NUMBER OF SEGMENTS FOR AN ARBITRARY SINGLET-TRIPLET GATE AT FINITE MAXIMUM EXCHANGE

RESULT

A singlet-triplet qubit has a fixed gradient energy D > 0, and its exchange energy J is switched between 0 and Jmax. The two settings give rotation axes separated by the angle

A = arctan(Jmax/D), with 0 < A < π/2.

The smallest number of segments that suffices for every single-qubit rotation is

N = ceil(π/A) + 1,

where ceil rounds up to the next integer and leaves an integer unchanged. For Jmax = 10 D this gives N = 4: two segments at J = Jmax and two at J = 0.

MODEL AND CONVENTIONS

Take a model GaAs double dot with one electron in each dot. The pumped nuclear field gives the two spins different Zeeman energies E1 and E2, numbered so that D = E1 − E2 is positive. D stays constant during a gate. The qubit states are

S = (↑↓ − ↓↑)/√2 and T0 = (↑↓ + ↓↑)/√2.

The other two triplets are taken to be decoupled. Exchange puts S below T0 by J. The Zeeman term (E1 σ1z + E2 σ2z)/2 turns S into T0 with coefficient D/2, and T0 into S with the same coefficient. In the basis (T0, S), apart from a common energy,

H = (D σx + J σz)/2.

A segment of duration t at constant J rotates the Bloch sphere by the angle t √(D² + J²)/ħ about the direction (D, 0, J). The two settings therefore give the unit axes

a = (1, 0, 0) for J = 0,
b = (cos A, 0, sin A) for J = Jmax, with tan A = Jmax/D.

Four conventions fix the count.

1. Gates that differ by a global phase are the same gate, so a gate is a rotation of the Bloch sphere.
2. A segment may have any duration t ≥ 0. A full turn is the identity up to phase, so every rotation angle is available, negative angles included.
3. Neighbouring segments with the same J merge into one. A sequence therefore alternates between a and b.
4. The sequence may start with either axis. N must be large enough for every gate.

Write m = N − 1 for the number of segments after the first. Both derivations show that N segments suffice exactly when mA ≥ π.

DERIVATION 1: CAPS GROWING ON THE BLOCH SPHERE

Step 1. Follow one point.

Let f be the axis of the first segment. The first rotation leaves the point f where it is. Let P(m) be the set of points to which the remaining m rotations can carry f.

A rotation R can be made with N segments starting on f exactly when the point Rf lies in P(m). One direction is immediate. For the other, suppose Rf = Sf, where S is a product of the m later rotations. Then S⁻¹R leaves f fixed, so it is a rotation about f. Hence R = S · (rotation about f), which is a sequence of N segments.

The question about all gates has become a question about points: when is P(m) the whole sphere?

Step 2. The first two moves.

The second segment turns about the other axis, at angle A from f. It carries f around a circle of angular radius A. After a turn φ the distance d from f obeys

cos d = cos²A + sin²A cos φ.

At φ = 0 this gives d = 0. At φ = π it gives cos d = cos 2A, so d = 2A. All distances from 0 to 2A occur in between. The third segment turns this circle about f and spreads each distance into a full ring. So P(2) is the cap of angular radius 2A centred on f.

Step 3. Every further move adds A.

Suppose P(m) is a cap of radius ρ = mA < π centred on the axis c of the latest segment, with m ≥ 2. The next axis c′ lies at angle A from c.

The cap contains c′, because ρ ≥ A. So distance 0 from c′ occurs. By the triangle inequality on the sphere, no point of the cap is farther from c′ than ρ + A.

- If ρ + A ≤ π, this distance is reached: go from c′ to c along a great circle and continue by ρ.
- If ρ + A > π, the cap contains the antipode −c′, because that point lies at distance π − A < ρ from c.

The cap is connected, so all distances from 0 to the smaller of ρ + A and π occur. Rotation about c′ spreads each into a ring. Therefore P(m + 1) is the cap of radius min((m + 1)A, π) centred on c′.

By induction, P(m) for m ≥ 2 is the whole sphere as soon as mA ≥ π. Since A < π/2, the smallest such m is at least 3, and it equals ceil(π/A). This proves that N = ceil(π/A) + 1 segments suffice.

Step 4. Fewer segments fail, in either order.

If mA < π, every point of P(m) lies within mA of the last axis. This also holds for m = 1, where P(1) is the circle of radius A. The antipode of the last axis is out of reach. One gate must now be found that is out of reach for both starting axes.

- N odd: the last axis equals the first. A half turn about a × b sends a to −a and b to −b. It is out of reach from both starts.
- N even: the last axis is the other one. A half turn about a − b sends a to −b and b to −a. To see this, write a = h + d and b = h − d with h perpendicular to d. The half turn about d keeps d and reverses h, so a becomes −h + d = −b. It too is out of reach from both starts.

For N = 1 the gate just named for odd N is also missing, since a rotation about a fixes a and a rotation about b fixes b. Hence no smaller N works, and N = ceil(π/A) + 1 is the minimum.

DERIVATION 2: SPIN AMPLITUDES AND EXPLICIT PHASES

This derivation uses 2×2 matrices and does not use the caps.

Step 1. Turn the sequence into equal tilts.

Choose new coordinates with the third direction along a and the first direction along the old z. Then b lies at angle A from the third direction towards the first. The second direction is the old −y. In these coordinates define

Z(φ) = diag(e^(−iφ/2), e^(iφ/2)),
Y(θ) = [[cos(θ/2), −sin(θ/2)], [sin(θ/2), cos(θ/2)]].

A segment about a is Z(φ). A segment about b is Y(A) Z(φ) Y(−A). Also Y(−A) = Z(π) Y(A) Z(−π), so every tilt can be written as Y(A) if the neighbouring phases absorb the shifts ±π.

Matrices act from right to left. A sequence that starts with a then has the form

U = E Z(α) K Z(β),
K = Y(A) Z(χ₍m−1₎) Y(A) … Z(χ₁) Y(A),

with m tilts in K and free phases α, β and χ. The factor E is 1 if the last axis is a, and Y(A) if it is b.

The outer phases adjust the phases of the first column of K. Its moduli are fixed by |K₀₀|, where the indices are 0 and 1, and unitarity with determinant 1 then fixes the second column. So U can be made exactly when |(E⁻¹U)₀₀| is a value that |K₀₀| can take. All gates can be made exactly when |K₀₀| takes every value from 0 to 1.

Step 2. If mA < π, the value 0 is missing.

Let (u₀, u₁) be the column produced from (1, 0) by the first j tilts, and let q = |u₁|/|u₀|. After one tilt, q = t with t = tan(A/2). A phase factor Z leaves q unchanged. One more tilt gives

u₀′ = cos(A/2) u₀ − sin(A/2) u₁,
u₁′ = sin(A/2) u₀ + cos(A/2) u₁.

As long as tq < 1, the inequalities for absolute values give

q′ ≤ (t + q)/(1 − tq).

The right side increases with q. If q ≤ tan(jA/2) and (j + 1)A < π, then tq < 1, and the addition formula for the tangent gives q′ ≤ tan((j + 1)A/2). After m tilts q ≤ tan(mA/2), which is finite. With |u₀|² + |u₁|² = 1 this means

|K₀₀| ≥ cos(mA/2) > 0 for mA < π.

Step 3. The same gate is missing in the other order.

For N odd, E = 1, and the half turn Y(π) has a zero 00 element. For N even, E = Y(A). The half turn about a − b is

G = −i [−cos(A/2) σ₁ + sin(A/2) σ₃],

where σ₁ and σ₃ are the Pauli matrices of the new first and third directions. The 00 element of Y(−A)G is −i[cos(A/2) sin(A/2) − sin(A/2) cos(A/2)] = 0. So these gates cannot be made by sequences starting with a.

A half turn about a + b exchanges a and b. Conjugation by it turns sequences starting with a into sequences starting with b. It reverses the directions a × b and a − b, but a half turn about a reversed axis is the same gate up to phase. The two gates are therefore missing for both starts.

Step 4. If mA ≥ π, the value 0 is reached.

Take the smallest m with mA ≥ π. Then m ≥ 3 and (m − 1)A < π. Set the inner phases so that the middle m − 2 tilts add up to one tilt B = (m − 2)A. Let χ and χ′ be the phases before and after this block, and let s = (χ′ + χ)/2 and δ = (χ′ − χ)/2. Multiplying out Y(A) Z(χ′) Y(B) Z(χ) Y(A) gives

K₀₀ = cos(B/2) [cos A cos s − i sin s] − sin(B/2) sin A cos δ.

Choose s = 0. Then K₀₀ vanishes for

cos δ = cot A · cot(B/2).

Both A and B/2 lie between 0 and π/2. The right side is positive, and it is at most 1 exactly when cos(A + B/2) ≤ 0. That condition is 2A + B ≥ π, which is mA ≥ π. So a real phase δ exists.

Step 5. The value 1 is reached, and so is everything between.

Two tilts cancel up to a phase factor, because Y(A) Z(π) Y(A) = Z(π). For even m, group the tilts into such pairs. K is then diagonal and |K₀₀| = 1.

For odd m, treat three tilts together and pair the rest. In the formula of Step 4 put B = A, δ = π and

cos s = tan(A/2)/tan A = [1 − tan²(A/2)]/2.

This lies between 0 and 1/2. With x = cos s,

|K₀₀|² = −cos²(A/2) sin²A x² + 2 sin(A/2) cos(A/2) sin A cos A x + sin²(A/2) sin²A + cos²(A/2).

Inserting x = tan(A/2) cot A gives sin²(A/2) + cos²(A/2) = 1.

The modulus |K₀₀| depends continuously on the phases, and the phases form a connected space. It takes the values 0 and 1, so by the intermediate value theorem it takes every value between them. All gates can be made with m = ceil(π/A), hence with N = ceil(π/A) + 1 segments.

THE DEVICE WITH Jmax = 10 D

The axes are separated by A = 84.3°, and π/A = 2.14. Rounding up gives 3, so N = 4.

The cap picture shows the reason. After the second segment, the next two segments bring the cap radius to 2A = 169° and then to the full 180°, because 3A = 253° exceeds it. Three segments stop at 2A.

The half turn about y is a gate that three segments miss, since y is perpendicular to both axes. The ideal gate takes a spin along the first axis to the opposite direction with probability 1. For three segments, m = 2, and Derivation 2 leaves at least the probability

cos²A = 1/[1 + (Jmax/D)²] = 0.00990

in the original direction. No choice of the three durations removes this error.

Four segments remove it. Start with a and use the rotation angles

φ1 = κ, φ2 = 2π − δ, φ3 = δ, φ4 = 2π − κ,

where δ now denotes the phase of this sequence. Consider the inner product V = Y(−A) Z(δ) Y(A) Z(−δ) Y(−A). Multiplication gives

V₀₀ = cos(A/2) cos A + sin(A/2) sin A cos δ,
V₁₀ = −cos(A/2) sin A + sin(A/2) [cos A cos δ + i sin δ].

Choose δ between 0 and π so that V₀₀ = sin(A/2):

cos δ = [1 − cot(A/2) cos A]/sin A = 0.894.

Then |V₁₀| = cos(A/2). Write V₁₀ = cos(A/2) e^(iκ), which gives

cos κ = tan(A/2) cos A cos δ − sin A, with 0 < κ < π.

Now Z(−κ) V Z(κ) = Y(π − A). The remaining factor Y(A) from the last segment completes the half turn Y(π). The shifts by 2π in φ2 and φ4 each give a factor −1, and the two factors cancel.

To convert angles into times, assume that one full turn at J = 0 takes 10 ns. Then D = h/(10 ns) = 4.14 × 10⁻⁴ meV and Jmax = 0.00414 meV. One full turn at Jmax takes 0.995 ns. The sequence in this model is:

Segment 1: J = 0, angle 156°, duration 4.34 ns
Segment 2: J = Jmax, angle 333°, duration 0.922 ns
Segment 3: J = 0, angle 26.6°, duration 0.738 ns
Segment 4: J = Jmax, angle 204°, duration 0.563 ns

The total duration is 6.56 ns.

WHAT A LARGER OR SMALLER Jmax CHANGES

For N ≥ 4, the condition (N − 1)A ≥ π is the same as

Jmax/D ≥ tan(π/(N − 1)).

The smallest ratios are:

4 segments: Jmax/D = 1.73
5 segments: Jmax/D = 1
6 segments: Jmax/D = 0.727
7 segments: Jmax/D = 0.577

Three segments would need A ≥ π/2, which no finite Jmax provides at D > 0. Raising Jmax above 10 D therefore does not lower the count of four. Lowering it to √3 D does not raise the count.

Jmax/D is varied in the figure, which shows (N − 1)A/π for fixed N from 3 to 6; N segments suffice for every gate where their curve lies on or above the horizontal line at 1. The curves for 4, 5 and 6 segments cross this line at the ratios listed above. The curve for three segments stays below it, also at the marked Jmax = 10 D.

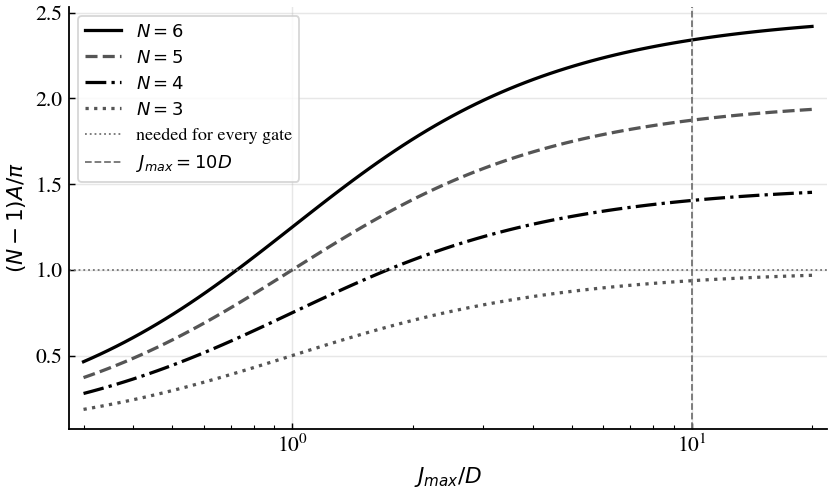

WHAT EACH ROUTE ASSUMES

Both routes assume the two-level Hamiltonian above, a constant D > 0, instantaneous switching between exactly two values of J, and no noise. Both allow any duration t ≥ 0 and ignore the global phase. Intermediate values of J would add further axes, and the minimum derived here does not cover that case.

Derivation 1 treats gates as rotations in three dimensions. It uses the triangle inequality on the sphere and the fact that a continuous distance on a connected cap takes all intermediate values. It proves that the durations exist without giving them.

Derivation 2 treats gates as unitary 2×2 matrices with determinant 1. It uses inequalities for complex amplitudes to exclude short sequences. For sufficiency it uses explicit phases at the two end values of |K₀₀| and the intermediate value theorem between them. Its construction takes m ≥ 3, which follows from A < π/2 and hence from a finite Jmax.